# The Tikhonov error bound in a two-step model of X-ray reflectivity

## The general statement

Let $A$ be a bounded linear operator between two Hilbert spaces, with adjoint $A^*$. An unknown $x$ is to be recovered from data

$$y=Ax+e,\qquad \|e\|\le\delta, \tag{1}$$

where $e$ is the data error. The unknown is taken to obey the *source condition*

$$x=A^*w,\qquad \|w\|\le E. \tag{2}$$

The positive numbers $\delta$ and $E$ are known, and a pair $(w,e)$ within these limits is called admissible. The Tikhonov estimate with parameter $\alpha>0$ minimises $\|Ax'-y\|^2+\alpha\|x'\|^2$ over $x'$. Setting the gradient to zero gives

$$x_\alpha=T_\alpha y,\qquad T_\alpha=(A^*A+\alpha)^{-1}A^*, \tag{3}$$

where the inverse exists because $A^*A$ is non-negative.

Since $T_\alpha A=1-\alpha(A^*A+\alpha)^{-1}$, conditions (1) and (2) turn the error of the estimate into

$$x_\alpha-x=T_\alpha e-\alpha(A^*A+\alpha)^{-1}A^*w=T_\alpha(e-\alpha w). \tag{4}$$

The part $T_\alpha e$ is the propagated noise, and the part $-\alpha T_\alpha w$ is the bias, which remains for error-free data. As $(w,e)$ runs through the admissible pairs, $e-\alpha w$ fills a ball of radius $\delta+\alpha E$. The *worst-case error*, defined as the supremum of $\|x_\alpha-x\|$ over these pairs, is therefore

$$W(\alpha)=(\delta+\alpha E)\,\|T_\alpha\|. \tag{5}$$

To bound the operator norm, take any data vector $f$ and put $p=T_\alpha f$, so that $(A^*A+\alpha)p=A^*f$. Forming the inner product with $p$ and completing the square gives

$$\alpha\|p\|^2=\operatorname{Re}\langle f,Ap\rangle-\|Ap\|^2=\tfrac14\|f\|^2-\left\|Ap-\tfrac12 f\right\|^2. \tag{6}$$

Hence $\|T_\alpha\|\le1/(2\sqrt\alpha)$, and (5) yields the Tikhonov error bound

$$\|x_\alpha-x\|\le W(\alpha)\le B(\alpha)=\frac{\delta}{2\sqrt\alpha}+\frac{E\sqrt\alpha}{2}. \tag{7}$$

The difference $B(\alpha)-\sqrt{\delta E}$ equals $(\sqrt\delta-\sqrt{\alpha E})^2/(2\sqrt\alpha)$, so the bound has its minimum at

$$\alpha_*=\frac{\delta}{E},\qquad B(\alpha_*)=\sqrt{\delta E}. \tag{8}$$

Equation (6) also gives the condition for equality. The last term vanishes when $f=2Ap$, and inserting this into $(A^*A+\alpha)p=A^*f$ gives $A^*Ap=\alpha p$. A model in which the bound is reached must thus have $\alpha$ among the eigenvalues of $A^*A$. The model built next has two unknowns and an eigenvalue that is tuned by a layer thickness.

## Reflection from an oxide on silicon

Let $z$ be the depth below a flat surface, with vacuum at $z<0$ and a laterally uniform electron density $\rho(z)$ at $z>0$. X-rays of wavelength $\lambda$ arrive at grazing angle $\theta$, with the electric field parallel to the surface. The electrons are treated as free and absorption is left out. With the wave-vector transfer $q=(4\pi/\lambda)\sin\theta$ and the classical electron radius $r_0$, the field obeys

$$\psi''+\tfrac14q^2\psi=4\pi r_0\,\rho(z)\,\psi .$$

In the vacuum $\psi=\exp(iqz/2)+r\exp(-iqz/2)$, which defines the reflection amplitude $r$. The outgoing Green function of the left side is $\exp(iq|z-z'|/2)/(iq)$. We adopt the first Born approximation as a premise of the model, replacing $\psi$ on the right by the incident wave. Then

$$r(q)=\frac{4\pi r_0}{iq}\int\rho(z)\exp(iqz)\,dz=\frac{4\pi r_0}{q^2}\int\rho'(z)\exp(iqz)\,dz, \tag{9}$$

where the first integral is defined with a convergence factor at large depth and the second follows by parts.

The model stack has three uniform regions with sharp boundaries. An SiO₂ film of known density $\rho_{\rm ox}$ extends from the surface to $z=d-t/2$. A transition layer of thickness $t$ and density $\rho_t$ is centred on $z=d$. Silicon of density $\rho_{\rm Si}$ fills $z>d+t/2$. The lengths $d$ and $t$ are known, and the unknowns are the two buried density steps,

$$x_1=\frac{\rho_t-\rho_{\rm ox}}{\rho_{\rm ox}},\qquad x_2=\frac{\rho_{\rm Si}-\rho_t}{\rho_{\rm ox}}.$$

The derivative $\rho'$ consists of three delta functions, so the reflectivity $R=|r|^2$ is

$$\frac{R(q)}{R_0(q)}=\Big|1+x_1\exp[iq(d-t/2)]+x_2\exp[iq(d+t/2)]\Big|^2,$$

with $R_0=(4\pi r_0\rho_{\rm ox}/q^2)^2$ the Born reflectivity of the surface step alone. We take as the measured quantity $Y=(R/R_0-1)/2$. Expanding the square gives

$$Y(q)=(x_1+x_2)\cos qd\,\cos\frac{qt}{2}+(x_1-x_2)\sin qd\,\sin\frac{qt}{2}+Q(q), \tag{10}$$

$$Q(q)=\tfrac12\left(x_1^2+x_2^2+2x_1x_2\cos qt\right).$$

The first two terms, which come from interference of the buried steps with the surface, are linear in the unknowns. The quadratic term $Q$ will be bounded and counted as part of the data error.

## Two readings and two modes

Take one reading at $q_1=2\pi/d$ and one at $q_2=5\pi/(2d)$. At $q_1$ the factor $\sin qd$ vanishes and $\cos qd=1$, while at $q_2$ the roles are exchanged. With reading errors $n_j$, the data $y_j=Y(q_j)+n_j$ have the form (1), with $e_j=n_j+Q(q_j)$ and

$$A=\begin{pmatrix}c&c\\ s&-s\end{pmatrix},\qquad c=\cos\frac{\pi t}{d},\qquad s=\sin\frac{5\pi t}{4d}. \tag{11}$$

Both spaces carry the Euclidean norm, so $A^*$ is the transpose. The unknowns and the data are dimensionless, and so are $\delta$, $E$ and $\alpha$.

Let $u_1=(1,0)$ and $u_2=(0,1)$ in the data space, and $v_1=(1,1)/\sqrt2$ and $v_2=(1,-1)/\sqrt2$ in the space of unknowns. Then $Av_k=\sigma_ku_k$ and $A^*u_k=\sigma_kv_k$, with singular values

$$\sigma_1=\sqrt2\,c,\qquad \sigma_2=\sqrt2\,s. \tag{12}$$

We restrict the thickness to $0<t<2d/9$. The two angles in (11) then add up to less than $\pi/2$, so $\sigma_1>\sigma_2>0$. The strong mode $v_1$ is the total step from oxide to silicon. The weak mode $v_2$ is a pair of opposite steps, that is, an excess or deficit of density in the transition layer. The waves reflected by these two steps cancel as $t\to0$, and $\sigma_2$ vanishes in proportion to $t$. Direct inversion, $x_0=A^{-1}y$, has the worst-case error $\delta/\sigma_2$, which diverges in this limit.

Because $A$ is invertible, every $x$ can be written as $A^*w$, and the content of (2) is the limit on $\|w\|$. Solving for $w$ gives

$$w_1=\frac{x_1+x_2}{2c}=\frac{\rho_{\rm Si}-\rho_{\rm ox}}{2c\,\rho_{\rm ox}},\qquad w_2=\frac{x_1-x_2}{2s}=\frac{\rho_t-\bar\rho}{s\,\rho_{\rm ox}}, \tag{13}$$

where $\bar\rho=(\rho_{\rm ox}+\rho_{\rm Si})/2$. The source condition confines $x$ to an ellipse with semi-axes $\sigma_1E$ along $v_1$ and $\sigma_2E$ along $v_2$. In particular, it requires the density of the transition layer to lie within $sE\rho_{\rm ox}$ of the mean of its neighbours. It is a premise about the sample, and it is tighter in the direction to which the data respond more weakly.

The same premise bounds the quadratic term. From (10), $0\le Q\le\frac12(|x_1|+|x_2|)^2\le\|x\|^2$, and $\|x\|\le\sigma_1E\le\sqrt2\,E$. The vector formed by $Q(q_1)$ and $Q(q_2)$ thus has norm at most $2\sqrt2\,E^2$. If the reading errors obey $\|n\|\le\eta$, then (1) holds for the full Born reflectivity whenever

$$\eta+2\sqrt2\,E^2\le\delta. \tag{14}$$

## The estimate and its error in closed form

In the singular bases $T_\alpha$ is diagonal:

$$T_\alpha u_k=g_kv_k,\qquad g_k=\frac{\sigma_k}{\sigma_k^2+\alpha}.$$

The estimated steps are therefore

$$(x_\alpha)_{1,2}=\frac{c\,y_1}{2c^2+\alpha}\pm\frac{s\,y_2}{2s^2+\alpha}, \tag{15}$$

with the upper sign for the first step. Setting $\alpha=0$ gives the direct inverse. By (4), the error is

$$\|x_\alpha-x\|^2=g_1^2\,(e_1-\alpha w_1)^2+g_2^2\,(e_2-\alpha w_2)^2. \tag{16}$$

It is largest when $w$ and $e$ have their greatest allowed lengths and point in opposite directions along the mode with the larger gain $g_k$. The choice $w=Eu_k$, $e=-\delta u_k$ gives

$$W(\alpha)=\max(W_1,W_2),\qquad W_k(\alpha)=\frac{\sigma_k(\delta+\alpha E)}{\sigma_k^2+\alpha}. \tag{17}$$

The mode that sets the maximum follows from

$$g_2-g_1=\frac{(\sigma_1-\sigma_2)(\sigma_1\sigma_2-\alpha)}{(\sigma_1^2+\alpha)(\sigma_2^2+\alpha)}. \tag{18}$$

It is the weak mode for $\alpha<\sigma_1\sigma_2$ and the strong mode for $\alpha>\sigma_1\sigma_2$.

Subtracting (17) from the general bound (7) leaves

$$B(\alpha)-W_k(\alpha)=\frac{(\delta+\alpha E)\,(\sigma_k-\sqrt\alpha)^2}{2\sqrt\alpha\,(\sigma_k^2+\alpha)}. \tag{19}$$

Each curve $W_k(\alpha)$ thus lies below $B(\alpha)$ and touches it at $\alpha=\sigma_k^2$, in agreement with the equality condition drawn from (6). The general bound is the upper envelope of the single-mode curves as the singular value runs through all positive numbers.

## The thickness at which the bound is reached

The point of contact of the weak mode coincides with the minimum of $B$ when $\sigma_2^2=\delta/E$. We take $\delta/E<2\cos^2(2\pi/9)$, the right side being the common value of $\sigma_1^2$ and $\sigma_2^2$ at $t=2d/9$. The condition is then met within the allowed range of thickness, at

$$t_*=\frac{4d}{5\pi}\arcsin\sqrt{\frac{\delta}{2E}}. \tag{20}$$

At this thickness choose $\alpha=\alpha_*$, $w=Eu_2$ and $e=-\delta u_2$. The gain is $g_2=1/(2\sqrt{\alpha_*})$, and the two parts of the error (4) are

$$T_{\alpha_*}e=-\tfrac12\sqrt{\delta E}\;v_2,\qquad -\alpha_*T_{\alpha_*}w=-\tfrac12\sqrt{\delta E}\;v_2.$$

Noise and bias are equal and parallel, and their sum has length $\sqrt{\delta E}$. Both terms of (7) are reached at once, so neither factor $1/2$ can be lowered in a bound valid for all operators.

At $t_*$ no other method has a smaller worst-case error for the linear problem defined by (1) and (2). To see this, consider the two admissible pairs $w=\pm Eu_2$, $e=\mp\delta u_2$. Their profiles and data are

$$x^\pm=\pm\sqrt{\delta E}\;v_2,\qquad y^\pm=\pm(\sigma_2^2E-\delta)\,u_2=0. \tag{21}$$

These profiles have equal densities in oxide and substrate, with a transition layer of density $\rho_{\rm ox}(1\pm\sqrt{\delta E/2})$ between them. Any method, linear or not, returns the same estimate $\hat x$ for both, because their data coincide. The triangle inequality gives

$$\|\hat x-x^+\|+\|\hat x-x^-\|\ge\|x^+-x^-\|=2\sqrt{\delta E},$$

so at least one of the two errors is $\sqrt{\delta E}$ or more. The Tikhonov estimate with $\alpha=\alpha_*$ attains this lower limit.

## The best parameter for a given thickness

The value $\alpha_*$ minimises the bound $B$. The minimiser of the model's own worst-case error $W$ follows from the slopes

$$\frac{dW_k}{d\alpha}=\frac{\sigma_k(\sigma_k^2E-\delta)}{(\sigma_k^2+\alpha)^2}. \tag{22}$$

The sign does not depend on $\alpha$. Increasing $\alpha$ lowers the worst-case error of a mode whose largest admissible signal $\sigma_k^2E$ is below $\delta$, and raises it for a mode whose largest signal is above $\delta$. A single mode therefore gives a monotonic or constant $W$, and two modes are the fewest that give an isolated minimum at finite positive $\alpha$.

The premise on $\delta/E$ makes $\sigma_1^2E>\delta$ at every allowed thickness, so $W_1$ rises with $\alpha$. For the weak mode there are three cases.

**Thin layer, $t<t_*$.** Here $W_2$ falls with $\alpha$. By (18), $W$ follows $W_2$ down to the crossing at $\alpha=\sigma_1\sigma_2$ and then follows $W_1$ upward. The minimum is

$$W_{\min}=\frac{\delta+\sigma_1\sigma_2E}{\sigma_1+\sigma_2}=\sqrt{\delta E}-\frac{E\,(\sigma_1-\sqrt{\alpha_*})(\sqrt{\alpha_*}-\sigma_2)}{\sigma_1+\sigma_2}. \tag{23}$$

It lies below $\sqrt{\delta E}$ because $\sigma_2<\sqrt{\alpha_*}<\sigma_1$.

**Matched layer, $t=t_*$.** The slope of $W_2$ vanishes, since the bias gained with increasing $\alpha$ equals the noise removed. Thus $W=\sqrt{\delta E}$ on the whole interval $0<\alpha\le\sigma_1\sigma_2$, which contains $\alpha_*$.

**Thick layer, $t>t_*$.** Both curves rise with $\alpha$. The infimum $W_{\min}=\delta/\sigma_2$ is approached as $\alpha\to0$ and belongs to direct inversion. It lies below $\sqrt{\delta E}$ because $\sigma_2>\sqrt{\alpha_*}$.

The choice $\alpha_*$ keeps $W\le\sqrt{\delta E}$ at every thickness, and no $\alpha$ gives less at $t_*$. It therefore minimises the largest error over all allowed thicknesses when one value of $\alpha$ has to serve for all of them.

## Numbers for a model stack

Assume a depth $d$ = 5 nm and a source bound $E$ = 0.02. These and the other sample parameters below are assumed values, and the results belong to the model. The readings are taken at $q_1$ = 1.26 nm⁻¹ and $q_2$ = 1.57 nm⁻¹, with reading errors bounded by $\eta$ = 0.0008. The left side of (14) is 0.00193, so the error level $\delta$ = 0.002 satisfies that condition.

Equation (8) gives $\alpha_*$ = 0.100 and $\sqrt{\delta E}$ = 0.632 %, where steps and errors are quoted as percentages of the oxide density. The matched thickness (20) is $t_*$ = 0.287 nm. The two indistinguishable profiles (21) have transition layers that differ from the oxide in density by ±0.447 %.

The table lists $t_*$ and the four assumed thicknesses 0.1, 0.2, 0.5 and 1.0 nm, with $\delta$ and $E$ held fixed, so that the ellipse of admissible profiles changes with $t$. In each row $\alpha_*<\sigma_1\sigma_2$, and the weak mode sets $W(\alpha_*)$.

| $t$ (nm) | $\sigma_1$ | $\sigma_2$ | $\delta/\sigma_2$ (%) | $W(\alpha_*)$ (%) | $W_{\min}$ (%) | $W(\alpha_*)/\sqrt{\delta E}$ |
|---|---|---|---|---|---|---|
| 0.1 | 1.41 | 0.111 | 1.80 | 0.395 | 0.337 | 0.625 |
| 0.2 | 1.40 | 0.221 | 0.904 | 0.594 | 0.505 | 0.939 |
| 0.287 | 1.39 | 0.316 | 0.632 | 0.632 | 0.632 | 1 |
| 0.5 | 1.34 | 0.541 | 0.370 | 0.551 | 0.370 | 0.871 |
| 1.0 | 1.14 | 1 | 0.200 | 0.364 | 0.200 | 0.575 |

For the two thin layers the worst-case error of direct inversion exceeds $\sqrt{\delta E}$, while that of the Tikhonov estimate stays below it. At $t_*$ the three errors coincide with the bound. For the two thick layers direct inversion has the smaller worst-case error.

The worst-case error is plotted against the thickness $t$ for direct inversion, for $\alpha=\alpha_*$ and for the best parameter at each thickness, with $d$ = 5 nm, $\delta$ = 0.002 and $E$ = 0.02 held fixed. The three curves meet at $t_*$ = 0.287 nm, the only thickness at which $W(\alpha_*)$ reaches the bound $\sqrt{\delta E}$ = 0.632 %. For thinner layers the error of direct inversion rises steeply above the bound while the other two fall below it, and for thicker layers $W_{\min}$ coincides with $\delta/\sigma_2$.

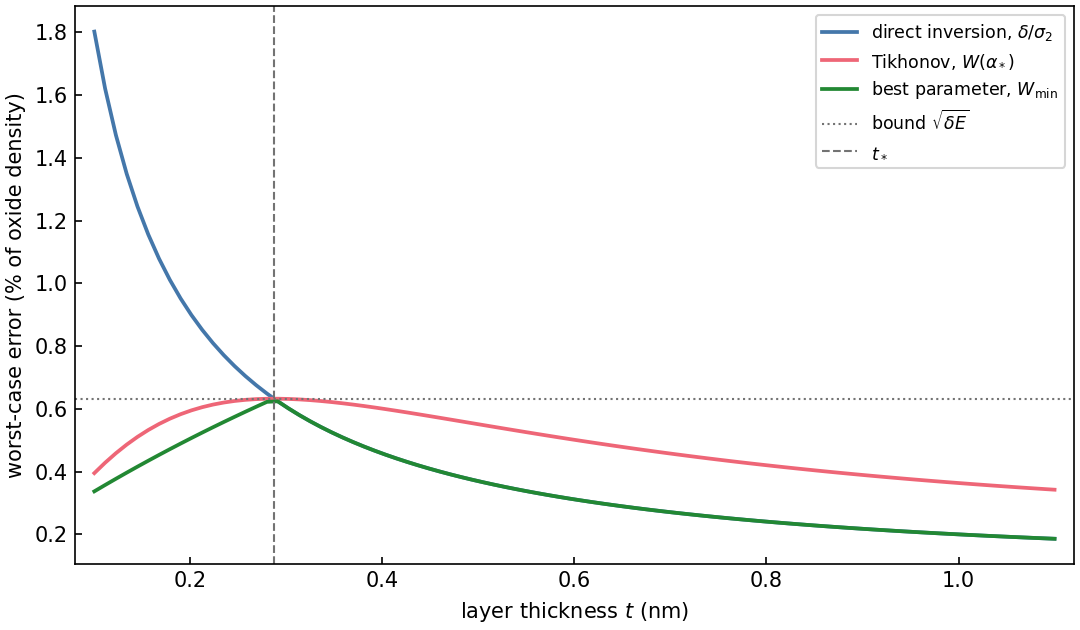

For one definite profile, take $t$ = 0.2 nm and assume the steps $x_1$ = 1.2 % and $x_2$ = 0.8 %. Equation (13) gives $w_1$ = 0.0101 and $w_2$ = 0.0128, so $\|w\|$ = 0.0163 is less than $E$. The values from (10), with the quadratic term included, are $Y(q_1)$ = 0.0200 and $Y(q_2)$ = 8.21 × 10⁻⁴. Let the first reading be free of error and the second be in error by $n_2=\pm\eta$. Equation (15) then gives the following estimates.

| $n_2$ | Parameter | First step (%) | Second step (%) | Error norm (%) |
|---|---|---|---|---|
| $+\eta$ | $\alpha=0$ | 1.528 | 0.492 | 0.450 |
| $+\eta$ | $\alpha=\alpha_*$ | 1.131 | 0.791 | 0.069 |
| $-\eta$ | $\alpha=0$ | 1.017 | 1.003 | 0.274 |
| $-\eta$ | $\alpha=\alpha_*$ | 0.963 | 0.959 | 0.285 |

For $n_2=+\eta$, the terms $e_2$ and $\alpha_*w_2$ in (16) partly cancel, and regularisation reduces the error. For $n_2=-\eta$ their magnitudes add, and the regularised error is larger than that of direct inversion. Both regularised errors lie below $W(\alpha_*)$ = 0.594 %, which in turn lies below the general bound of 0.632 %.

## Dependence on the noise level

Now fix $A$ and $E$ in the linear problem (1), (2), and let $\delta$ vary freely with $\alpha=\alpha_*=\delta/E$. Dividing (17) by (8) gives

$$\frac{W(\alpha_*)}{\sqrt{\delta E}}=\max_k\frac{2\sigma_k\sqrt{\alpha_*}}{\sigma_k^2+\alpha_*}=\max_k\,\operatorname{sech}\left(\ln\frac{\sigma_k}{\sqrt{\alpha_*}}\right). \tag{24}$$

The ratio of the worst-case error to the bound is thus set by the logarithmic distance from $\sqrt{\delta/E}$ to the nearest singular value. In the two-mode model it equals 1 at $\delta=\sigma_2^2E$ and at $\delta=\sigma_1^2E$. Between these levels it has a minimum of $2\sqrt{\sigma_1\sigma_2}/(\sigma_1+\sigma_2)$ at $\delta=\sigma_1\sigma_2E$, which amounts to 0.686 for $t$ = 0.2 nm. As $\delta\to0$, the point $\sqrt{\delta/E}$ moves below both singular values and $W(\alpha_*)$ becomes asymptotically $2\delta/\sigma_2$. For a fixed invertible matrix the error is therefore linear in $\delta$ at small noise and falls faster than the bound.

The square-root law persists to arbitrarily small noise when the singular values form a geometric sequence, $\sigma_k=\sigma_1\gamma^{k-1}$ with $0<\gamma<1$ and $k=1,2,\dots$ The operator $T_\alpha$ is again diagonal in the singular bases, so (24) holds with the maximum taken over all $k$. For every $\delta\le\sigma_1^2E$, some $\ln\sigma_k$ lies within $\frac12|\ln\gamma|$ of $\ln\sqrt{\alpha_*}$, and hence

$$\frac{2\sqrt\gamma}{1+\gamma}\,\sqrt{\delta E}\le W(\alpha_*)\le\sqrt{\delta E}. \tag{25}$$

At each of the levels $\delta=\sigma_k^2E$, mode $k$ takes the part of the weak mode at $t_*$. The construction (21) then applies with $u_k$ and $v_k$, and no method has a worst-case error below $\sqrt{\delta E}$.